\section*{Leakage runaway and the tier count of a stack}

Leakage that rises with temperature closes a feedback loop: a warmer tier dissipates more and becomes warmer still. In the ladder model below, this loop sets a largest number of tiers that no reduction of the fixed power can raise. We solve a stack of two tiers in closed form and then compare it with a stack of any height.

\subsection*{The ladder model}

Tier 1 is a processor, and tiers $2,\dots,N$ are hybrid-bonded SRAM above it. All results rest on these premises.
\begin{itemize}
\item Each tier has one laterally uniform temperature, whose rise above a sink of fixed temperature is $\theta_j$. Powers, resistances and heat capacities refer to unit area.
\item Heat leaves through the sink beneath the processor. The top of the stack is adiabatic.
\item The same constant resistance $R$ joins neighbouring tiers and joins tier 1 to the sink. Each tier has the same heat capacity $C$.
\item Tier $j$ dissipates the flux $p_j+g\theta_j$ at every temperature. The fixed flux $p_j>0$ comprises the switching power and the leakage at the sink temperature. The leakage slope $g>0$ is the same in all tiers.
\end{itemize}
Define the dimensionless feedback strength and the time scale
\begin{equation}
x=gR,\qquad \tau=RC .
\end{equation}
A steady state is called stable if every departure from it decays. A lone processor obeys $\tau\dot\theta_1=Rp_1-(1-x)\theta_1$ and is stable for $x<1$. The smallest stack that contains a bond has two tiers.

\subsection*{A processor with one SRAM tier}

The heat balances are
\begin{align}
C\dot\theta_1&=p_1+g\theta_1-\frac{\theta_1}{R}+\frac{\theta_2-\theta_1}{R},\\
C\dot\theta_2&=p_2+g\theta_2-\frac{\theta_2-\theta_1}{R}.
\end{align}
Multiplying by $R$ and collecting temperatures and fluxes into vectors gives, with $I$ the unit matrix,
\begin{equation}\label{eq:dyn}
\tau\dot{\boldsymbol\theta}=R\,\mathbf p-(A-xI)\,\boldsymbol\theta,
\qquad
A=\begin{pmatrix}2&-1\\-1&1\end{pmatrix}.
\end{equation}
Setting the time derivative to zero yields
\begin{equation}\label{eq:two}
\theta_1=R\,\frac{(1-x)p_1+p_2}{x^2-3x+1},\qquad
\theta_2=R\,\frac{p_1+(2-x)p_2}{x^2-3x+1}.
\end{equation}
The denominator is $\det(A-xI)$. It vanishes at the eigenvalues of $A$,
\begin{equation}
\lambda_1=\frac{3-\sqrt5}{2}=0.382,\qquad
\lambda_2=\frac{3+\sqrt5}{2}=2.62.
\end{equation}
With $\varphi=(1+\sqrt5)/2$, the eigenvectors are $(1,\varphi)$, in which both tiers warm together, and $(1,-1/\varphi)$, in which one warms as the other cools.

A departure from the steady state obeys Eq.~\eqref{eq:dyn} without the term $R\,\mathbf p$. Its component along eigenvector $m$ therefore varies as $\exp[-(\lambda_m-x)t/\tau]$. Both components decay if and only if
\begin{equation}\label{eq:twolimit}
gR<\frac{3-\sqrt5}{2}.
\end{equation}
The fixed fluxes have dropped out. One added tier has cut the tolerable leakage slope to 38.2 percent of that of the lone processor.

To see the runaway itself, form the weighted temperature $u=\theta_1+\varphi\theta_2$. Because $A$ is symmetric, multiplying Eq.~\eqref{eq:dyn} by the row vector $(1,\varphi)$ gives
\begin{equation}\label{eq:u}
\tau\dot u=R(p_1+\varphi p_2)-(\lambda_1-x)u .
\end{equation}
For a stack that starts at the sink temperature,
\begin{equation}
u(t)=\frac{R(p_1+\varphi p_2)}{\lambda_1-x}
\left[1-e^{-(\lambda_1-x)t/\tau}\right].
\end{equation}
Below the threshold, $u$ settles with the time constant $\tau/(\lambda_1-x)$. At the threshold it grows linearly, as $R(p_1+\varphi p_2)t/\tau$, and above it the growth is exponential. Lowering the fixed fluxes reduces the amplitude and leaves the growth rate unchanged.

For a numerical model, assume $R=20$~mm$^2$\,K/W, $g=0.2$~W/(cm$^2$\,K) and $C=50$~J/(m$^2$\,K), with assumed fixed fluxes $p_P=50$~W/cm$^2$ in the processor and $p_S=5$~W/cm$^2$ in an SRAM tier. The numbers that follow belong to this model. They start from $x=0.0400$ and $\tau=1$~ms.

Equation~\eqref{eq:two} gives rises of 12.0~K in the processor and 13.6~K in the SRAM, against 11~K and 12~K for $g=0$. The critical slope is $\lambda_1/R=1.91$~W/(cm$^2$\,K). With a larger assumed slope of 2~W/(cm$^2$\,K), so that $x=0.400$, the lone processor is still stable, but the pair runs away with an $e$-folding time of 55.5~ms.

\subsection*{Any number of tiers}

For $N$ tiers the equation of motion keeps the form of Eq.~\eqref{eq:dyn}, with
\begin{equation}
(A\boldsymbol\theta)_j=2\theta_j-\theta_{j-1}-\theta_{j+1},
\qquad \theta_0=0,\quad \theta_{N+1}=\theta_N .
\end{equation}
The two end conventions express the sink and the adiabatic top. The trial vector $v_j=\sin jk$ meets the sink condition and gives
\begin{equation}
2v_j-v_{j-1}-v_{j+1}=(2-2\cos k)\,v_j=4\sin^2(k/2)\,v_j .
\end{equation}
The top condition requires
$v_{N+1}-v_N=2\cos[(N+\tfrac12)k]\sin(k/2)=0$.
Its solutions in $0<k<\pi$ supply all $N$ eigenvalues:
\begin{equation}
k_m=\frac{(2m-1)\pi}{2N+1},\qquad
\lambda_m=4\sin^2\frac{k_m}{2},\qquad m=1,\dots,N .
\end{equation}
Every mode decays if and only if $x$ lies below the smallest of them. A stable steady state thus requires
\begin{equation}\label{eq:general}
gR<4\sin^2\frac{\pi}{4N+2}.
\end{equation}
All components of the lowest mode are positive, since $0<jk_1<\pi/2$. The sum $u=\sum_j\theta_j\sin jk_1$ therefore obeys Eq.~\eqref{eq:u} with the positive source $R\sum_jp_j\sin jk_1$. When Eq.~\eqref{eq:general} fails, a stack started at the sink temperature heats without bound, however the fixed power is distributed.

For $N=1$ the threshold is $4\sin^2(\pi/6)=1$. For $N=2$ it is $4\sin^2(\pi/10)=(3-\sqrt5)/2$, and the mode has $v_2/v_1=2\cos(\pi/5)=\varphi$. The general statement reproduces both Eq.~\eqref{eq:twolimit} and the shape of the two-tier runaway.

\subsection*{The tier limit}

For $0<x<1$, define $\kappa=2\arcsin(\sqrt x/2)$, so that $x=4\sin^2(\kappa/2)$. Equation~\eqref{eq:general} becomes $\kappa<\pi/(2N+1)$, or
\begin{equation}\label{eq:Nc}
N<N_c=\frac{\pi}{2\kappa}-\frac12 .
\end{equation}
The largest stable tier count is the largest integer strictly below $N_c$. Expanding $\kappa=\sqrt x\,[1+x/24+O(x^2)]$ gives
\begin{equation}\label{eq:approx}
N_c=\frac{\pi}{2\sqrt{gR}}-\frac12-\frac{\pi\sqrt{gR}}{48}+O\big((gR)^{3/2}\big).
\end{equation}
For small $gR$ the tier limit is therefore about $\pi/(2\sqrt{gR})-1/2$, and doubling $N_c+1/2$ takes a fourfold reduction of $gR$. This estimate lies above $N_c$, because $\kappa>\sqrt x$. At the two-tier threshold, where $N_c=2$, it gives 2.04.

For the model with $x=0.0400$, Eq.~\eqref{eq:Nc} gives $N_c=7.341$ and the estimate gives 7.354. The limit is 7 tiers: the processor and 6 SRAM tiers. A stack of eight would need $R<17.0$~mm$^2$\,K/W at the same $g$.

\subsection*{Temperatures on the way to the limit}

Let $p_1=p_P$, with $p_j=p_S$ in all other tiers. The vector $w_j=\cos[(N+\tfrac12-j)\kappa]$ meets the top condition and satisfies $(A-xI)\mathbf w=w_0\mathbf e_1$, where $\mathbf e_1$ is the unit vector of tier 1 and $w_0=\cos[(N+\tfrac12)\kappa]$. The vector of ones satisfies $(A-xI)\mathbf 1=\mathbf e_1-x\mathbf 1$. Combining the two gives the steady state
\begin{equation}\label{eq:profile}
\theta_j=B\,\frac{\cos[(N+\frac12-j)\kappa]}{\cos[(N+\frac12)\kappa]}-\frac{p_S}{g},
\qquad
B=Rp_P+(1-x)\frac{p_S}{g}>0 .
\end{equation}
In a stable stack the top tier is the hottest, and the denominator falls to zero as $N$ approaches $N_c$. For comparison, adding the temperature drops along the ladder at $g=0$ gives $\theta_N=Rp_P+Rp_S(N-1)(N+2)/2$. The table lists both top temperatures and the slowest time constant.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $\lambda_1$ & $\theta_N$ at $g=0$ (K) & $\theta_N$ at $x=0.0400$ (K) & $\tau/(\lambda_1-x)$ (ms)\\
\hline
2 & 0.382 & 12 & 13.6 & 2.92\\
4 & 0.121 & 19 & 29.5 & 12.4\\
5 & 0.0810 & 24 & 49.9 & 24.4\\
6 & 0.0581 & 30 & 102 & 55.2\\
7 & 0.0437 & 37 & 471 & 270\\
8 & 0.0341 & 45 & runaway & no decay\\
\hline
\end{tabular}
\end{center}

The first row agrees with Eq.~\eqref{eq:two}. The eight-tier stack runs away with an $e$-folding time of 168~ms.

Finally, impose a ceiling $\theta_N\le\theta_{\max}$ that the lone processor meets. Equation~\eqref{eq:profile} turns it into
\begin{equation}
N\le\frac1\kappa\arccos\!\left[\frac{B\cos(\kappa/2)}{\theta_{\max}+p_S/g}\right]-\frac12 .
\end{equation}
For $\theta_{\max}=60$~K the right side is 5.30, which admits 5 tiers, although a calculation with $g=0$ would pass all eight. This bound depends on the fixed power and lies below $N_c$, because the argument of the arccosine is positive. As both fixed fluxes tend to zero, the argument vanishes and the bound rises to $N_c$. Reducing the fixed power thus gains tiers up to the runaway limit, and going beyond that limit requires a smaller product $gR$.

Compared with the top-tier rise at $g=0$, the rise at $x=0.0400$ is only slightly larger in a short stack but diverges as $N$ approaches $N_c=7.341$. The figure shows both for $R=20$~mm$^2$\,K/W, $p_P=50$~W/cm$^2$ and $p_S=5$~W/cm$^2$, with $N$ treated as continuous. Dividing both fixed fluxes by five moves the crossing of the 60~K ceiling from $N=5.30$ to $N=6.82$, but the lowered curve climbs toward the same $N_c$.

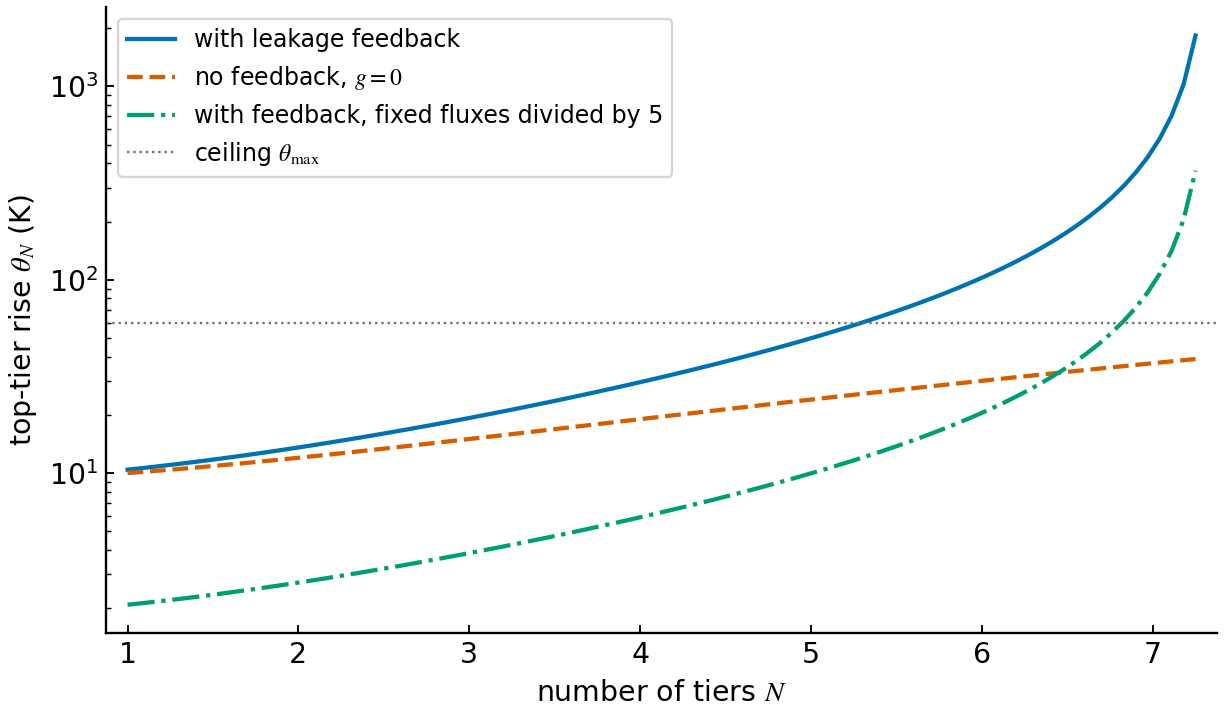

